A first derivative on a grid of spacing $h$ can be built from two pairs of neighbours:

$$(Df)_j=\frac{c_1(f_{j+1}-f_{j-1})+c_2(f_{j+2}-f_{j-2})}{h}.$$

It multiplies a plane wave of wave number $k$ by $is/h$, where an exact derivative would give $ik$. The map shows $|s|/h$ for a whole family of such stencils. Each horizontal cut is one stencil, and each vertical cut follows one wave through all of them.

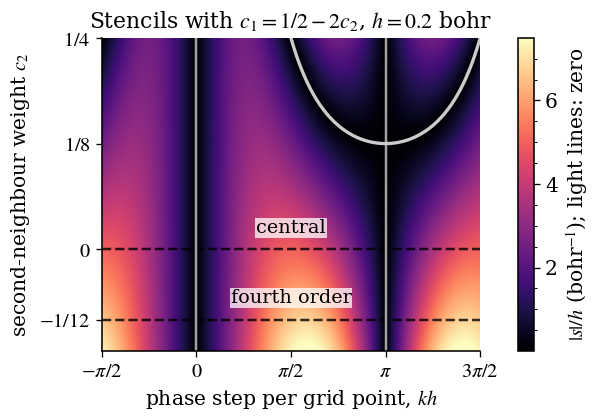

**1. Turn colour into energy.** If $-\tfrac12D^2$ serves as the kinetic operator for a particle of unit mass, the energy in hartree is half the square of the colour value. Follow the "central" line to $kh=\pi/2$. The colour there is about 5 bohr$^{-1}$, so the energy is about 12.5 hartree. The exact wave number is $(\pi/2)/0.2\approx7.9$ bohr$^{-1}$, which gives about 31 hartree. Repeat this on the "fourth order" line to see how much of the deficit the extra neighbours recover.

**2. Find what the setting leaves alone.** Two light lines run straight from bottom to top. The one at $kh=0$ is the constant function, whose derivative should vanish. The other belongs to the alternating function $(-1)^j$, which should cost a great deal of kinetic energy and costs none. Antisymmetric weights make $s$ odd, and the grid makes it $2\pi$-periodic; together they force this zero for every $c_2$.

**3. Compare the dark stripes.** Close to $kh=0$ the colours barely change from row to row, because $c_1=\tfrac12-2c_2$ fixes the slope of $s$ there at 1. At $kh=\pi$ the slope has size $|1-8c_2|$, so the stripe changes width. On the fourth-order line it is narrower than its partner at zero: the slope is $5/3$. Alternating states with a smooth envelope then behave like particles of mass $(3/5)^2=9/25$. In a smooth well they add false low levels, even though the stencil is more accurate for smooth functions.

**4. Look for where zeros are born.** Follow the curved line down to where it meets the vertical one, and read $c_2$ there. Put it into the rule for $c_1$: the first-neighbour weight comes out twice the second. Here the slope at $\pi$ vanishes, and $s$ grows only as the cube of the distance from $\pi$. That strongly suppresses nearly alternating noise when you differentiate data. In a kinetic operator, the same flatness makes a broad band of rapidly oscillating states almost free.

**5. Count zeros over one period.** Go along the top edge, counting the left and right ends once, since they are the same wave. Here $c_1=0$, so $D$ reaches only second neighbours and $D^2$ links points four steps apart. An infinite grid splits into as many independent sublattices as you counted zeros.